# Kelvin averaging theorem for the cross-bridge contact

A cross-bridge Kelvin resistor passes a current $I$ through one contact and reads the voltage $V$ across it with two separate taps. The problems below prove that $R_k = V/I = \rho_c/A$ for a uniform ohmic interface under an equipotential metal, however strongly the current crowds along the contact. The last problem applies the result to a model Ti/Pt/Au contact on p+ InGaAs.

## Geometry and conventions

- The contact covers $0<x<L$, $0<y<W$, so its area is $A=LW$. The semiconductor beneath it is a thin sheet of sheet resistance $R_s$.
- The current $I>0$ enters the sheet across the edge $x=0$ and leaves it through the contact into the metal. The edges $x=L$ and $y=0$ are insulating. The semiconductor voltage tap joins at the edge $y=W$ and draws no net current.
- "Potential" means electrochemical potential per unit positive charge, whose difference a voltmeter reads. The device is isothermal and in steady state.
- The metal is equipotential, and $u$ is the potential of the sheet minus that of the metal. The measured voltage $V$ has the same sign convention.
- The current density $J$ counts positive from semiconductor to metal. The interface obeys $J=u/\rho_c$ with a uniform specific contact resistivity $\rho_c$, unless a step says otherwise.
- Angle brackets denote an average along the contact: $\langle f\rangle=\frac1L\int_0^L f\,dx$.
- In the one-dimensional model, $u$ depends on $x$ alone. Problem 5 drops this restriction.

## Problem 1: the potential under the contact

Find $u(x)$ in the one-dimensional model for uniform $R_s$.

**Solution.** Let $I_s(x)$ be the current that flows along the sheet through the cross-section at $x$. Ohm's law in the sheet gives

$$I_s=-\frac{W}{R_s}\frac{du}{dx}.$$

A strip of length $dx$ loses the current $JW\,dx$ to the metal, so charge conservation gives

$$\frac{dI_s}{dx}=-WJ=-\frac{W}{\rho_c}\,u.$$

Inserting the first relation into the second yields

$$\frac{d^2u}{dx^2}=\frac{u}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}}.$$

The length $L_T$ is the transfer length. The boundary conditions are $I_s(0)=I$ and $I_s(L)=0$, which means $u'(0)=-R_sI/W$ and $u'(L)=0$.

The second condition selects $u=C\cosh[(L-x)/L_T]$. Its slope at $x=0$ is $-(C/L_T)\sinh(L/L_T)$, and the first condition then fixes $C$:

$$u(x)=\frac{I R_s L_T}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)}.$$

## Problem 2: how strongly the current crowds

Let $\Lambda=L/L_T$. Compare the current density at the front edge $x=0$ with that at the far edge $x=L$ and with its mean. Find the front resistance $R_f=u(0)/I$.

**Solution.** Since $J$ is proportional to $u$, the profile of Problem 1 gives

$$\frac{J(0)}{J(L)}=\cosh\Lambda .$$

This ratio grows without bound as $\Lambda$ increases. A contact much longer than its transfer length therefore carries most of its current near the front edge.

The front resistance is

$$R_f=\frac{R_sL_T}{W}\coth\Lambda .$$

All of $I$ passes through the area $A$, so $\langle J\rangle=I/A$. With $J(0)=R_fI/\rho_c$ and $\rho_c=R_sL_T^2$,

$$\frac{J(0)}{\langle J\rangle}=\frac{R_fA}{\rho_c}=\Lambda\coth\Lambda .$$

For $\Lambda>0$ we have $\tanh\Lambda<\Lambda$, so this ratio exceeds 1. The product $R_fA$ thus overestimates $\rho_c$, and the overestimate is a direct measure of crowding.

## Problem 3: what the voltage tap records

The semiconductor tap is an arm $0<x<L$ of uniform sheet resistance that starts at its mouth $y=W$. Put $\eta=y-W$. The sides $x=0$ and $x=L$ of the arm are insulating, and the arm ends at $\eta=\ell$ on an equipotential pad. The voltmeter draws no current. Show that the pad takes the average potential of the mouth.

**Solution.** Let $\phi(x,\eta)$ be the potential in the arm, measured from the metal of the contact. No current enters or leaves the arm through its surface, so

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial \eta^2}=0 .$$

Average this equation over $x$ and write $m(\eta)=\langle\phi\rangle$:

$$\frac{d^2m}{d\eta^2}=-\frac1L\left[\frac{\partial\phi}{\partial x}\right]_{x=0}^{x=L}=0 .$$

The bracket vanishes because no current crosses the insulating sides. Hence $dm/d\eta$ is constant along the arm. It is proportional to the net current through a cross-section of the arm, and that current is zero. So $m$ itself is constant.

At the pad, $\phi$ does not depend on $x$ and equals $m(\ell)$. Therefore

$$V=m(\ell)=m(0)=\langle\phi(x,0)\rangle .$$

Current may still flow into the arm at one end of the mouth and return at the other. The proof allows this, since it uses the net current. In the one-dimensional model the mouth has the potential $u(x)$ of the contact, and the tap reads $V=\langle u\rangle$.

## Problem 4: the averaging theorem

Show that $R_k=V/I=\rho_c/A$ in the one-dimensional model. Identify which properties of the sheet and of the interface the proof needs.

**Solution.** Integrate the charge balance $dI_s/dx=-Wu/\rho_c$ over the contact. The left side gives $I_s(L)-I_s(0)=-I$, so

$$I=\frac{W}{\rho_c}\int_0^L u\,dx=\frac{WL}{\rho_c}\,\langle u\rangle .$$

The tap reads $V=\langle u\rangle$ by Problem 3. Division gives

$$\boxed{R_k=\frac{V}{I}=\frac{\rho_c}{A}}$$

The transfer length has dropped out, and with it every trace of crowding. The explicit profile of Problem 1 confirms this:

$$\langle u\rangle=\frac{IR_sL_T}{WL}\,\frac{1}{\sinh\Lambda}\int_0^L\cosh\frac{L-x}{L_T}\,dx=\frac{IR_sL_T^2}{WL}=\frac{\rho_c I}{A}.$$

**The sheet.** The balance contains no $R_s$. The theorem therefore also holds if the sheet resistance under the contact varies with $x$, for instance because a reaction with the metal has changed the layer unevenly. The profile $u(x)$ then changes, but its average does not.

**The interface.** The uniformity of $\rho_c$ was used when it was taken out of the integral. If $\rho_c$ depends on $x$, then $V=\langle u\rangle=\langle\rho_cJ\rangle$ and $I=A\langle J\rangle$, so

$$A R_k=\frac{\langle\rho_cJ\rangle}{\langle J\rangle}.$$

The measurement then yields an average of $\rho_c$ weighted by the local current density. Places that carry more current count more, and crowding re-enters through the weights.

## Problem 5: sideways currents at the mouth

The potential at the mouth varies with $x$, so current circulates through the arm and $u$ acquires a dependence on $y$. Let $R_s$ and $\rho_c$ be uniform under the contact, and let $I$ enter uniformly across the edge $x=0$. Show that the tap still gives $\rho_c/A$.

**Solution.** In two dimensions, charge balance and Ohm's law in the sheet give

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}=\frac{u}{L_T^2}.$$

The edge conditions are $\partial u/\partial x=-R_sI/W$ at $x=0$ and $\partial u/\partial x=0$ at $x=L$. Average over $x$ and write $U(y)=\langle u\rangle$:

$$\frac{R_sI}{WL}+\frac{d^2U}{dy^2}=\frac{U}{L_T^2}.$$

The edge $y=0$ is insulating, so $U'(0)=0$. The mouth passes no net current, so $U'(W)=0$ as well.

The constant $U=R_sL_T^2I/(WL)=\rho_cI/A$ satisfies the equation and both conditions. To see that no other solution exists, let $D$ be the difference between two solutions. It obeys $D''=D/L_T^2$ with $D'(0)=D'(W)=0$. Multiplying by $D$ and integrating by parts gives

$$\int_0^W\left(D'^2+\frac{D^2}{L_T^2}\right)dy=0,$$

so $D=0$. The average along $x$ is thus the same on every line across the contact, including the mouth. By Problem 3 the pad reads $V=U(W)=\rho_cI/A$.

The circulating current redistributes the potential along the mouth and leaves its average unchanged. With uniform injection and a tap that spans the full length $L$, the theorem does not depend on the one-dimensional model.

## Problem 6: a tap that spans part of the contact

Return to the one-dimensional model with uniform $R_s$. Suppose that the mouth of the tap covers $a<x<b$ and that the rest of the edge $y=W$ is insulating. Find the apparent Kelvin resistance $R_{ab}$, and evaluate it for a tap on the front half and for one on the far half.

**Solution.** The argument of Problem 3, applied to an arm of width $b-a$, shows that the tap reads the average of $u$ over $a<x<b$. Integrating the profile of Problem 1 gives

$$\frac{R_{ab}}{\rho_c/A}=\frac{L}{b-a}\;\frac{\sinh[(L-a)/L_T]-\sinh[(L-b)/L_T]}{\sinh\Lambda}.$$

For $a=0$, $b=L$ the right side is 1, as the theorem requires. For the far half, $a=L/2$ and $b=L$, the identity $\sinh\Lambda=2\sinh(\Lambda/2)\cosh(\Lambda/2)$ gives

$$\frac{R_{\rm far}}{\rho_c/A}=\frac{1}{\cosh(\Lambda/2)} .$$

For the front half the same steps give

$$\frac{R_{\rm front}}{\rho_c/A}=2-\frac{1}{\cosh(\Lambda/2)} .$$

The mean of the two ratios is 1. Each half-tap alone depends on $\Lambda$, so it no longer separates $\rho_c$ from the sheet resistance. Within this model, the full-length mouth is what removes the crowding from the reading.

## Problem 7: Ti/Pt/Au on p+ InGaAs

A model Ti/Pt/Au contact on a p+ InGaAs layer has length $L=$ 800 nm and width $W=$ 1000 nm. The metal stack is taken as equipotential, the interface as uniform and ohmic, and the semiconductor tap spans the full length. At a current of 0.10 mA the Kelvin voltage is given as 0.60 mV. The sheet resistance under the contact is assumed to be 200 Ω per square.

1. Find $\rho_c$.
2. Find the transfer length and the crowding ratio $J(0)/J(L)$.
3. Find the value that would be inferred for $\rho_c$ if the front resistance were mistaken for $R_k$.
4. Find the values that half-length taps would give.
5. Repeat the crowding calculation for other sheet resistances at the same $\rho_c$, and average the profile each time.

**Solution.**

**1. Contact resistivity.** The Kelvin resistance is $R_k=V/I=$ 6 Ω, and the area is $A=LW=$ 8.00 × 10⁻⁹ cm². The theorem gives

$\rho_c=R_kA=$ 4.80 × 10⁻⁸ Ω cm².

The assumed sheet resistance does not enter this step.

**2. Crowding.** The transfer length is $L_T=\sqrt{\rho_c/R_s}=$ 155 nm, so $\Lambda=L/L_T=$ 5.16. The current density at the front edge is $\cosh\Lambda=$ 87.4 times that at the far edge.

**3. Front resistance.** Problem 2 gives $R_f=$ 31.0 Ω. Taking this for $R_k$ would yield $R_fA=$ 2.48 × 10⁻⁷ Ω cm², which is too large by the factor $\Lambda\coth\Lambda=$ 5.16.

**4. Half-length taps.** By Problem 6, a tap on the far half would give $AR_{\rm far}=$ 7.22 × 10⁻⁹ Ω cm². A tap on the front half would give $AR_{\rm front}=$ 8.88 × 10⁻⁸ Ω cm². Their mean is the $\rho_c$ of step 1.

**5. Other sheet resistances.** The table keeps $\rho_c$ from step 1 and varies the assumed $R_s$. The last column is obtained by integrating the profile of Problem 1 numerically.

| $R_s$ (Ω per square) | $L_T$ (nm) | $J(0)/J(L)$ | $R_f$ (Ω) | $\langle u\rangle/I$ (Ω) |
|---|---|---|---|---|
| 50 | 310 | 6.65 | 15.7 | 6 |
| 200 | 155 | 87.4 | 31.0 | 6 |
| 800 | 77.5 | 1.53 × 10⁴ | 62.0 | 6 |

The crowding ratio and the front resistance rise from row to row, while the average stays at $\rho_c/A$. For this model contact, the Kelvin reading therefore determines $\rho_c$ without knowledge of the sheet resistance beneath the metal.

The apparent resistance of the model contact is plotted against the sheet resistance $R_s$ for the front edge and for three taps, with $L=$ 800 nm, $W=$ 1000 nm and $\rho_c=$ 4.80 × 10⁻⁸ Ω cm² held fixed. Only the full-length tap gives a horizontal line, at $\rho_c/A=$ 6 Ω. The front resistance and the front-half reading lie above it and rise with $R_s$, while the far-half reading lies below it and falls.

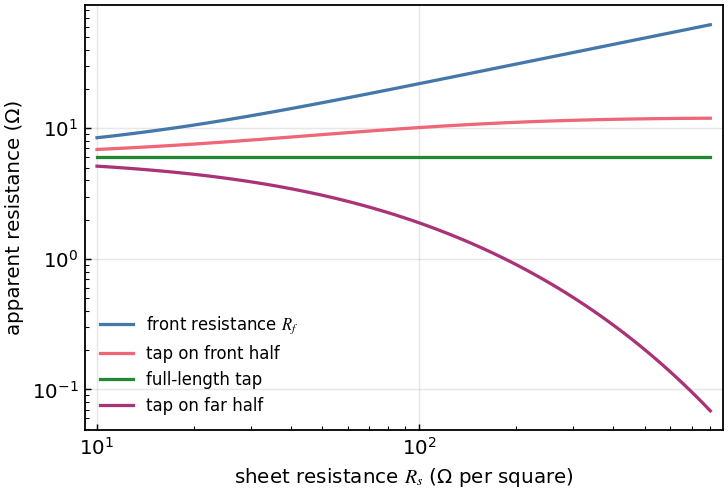

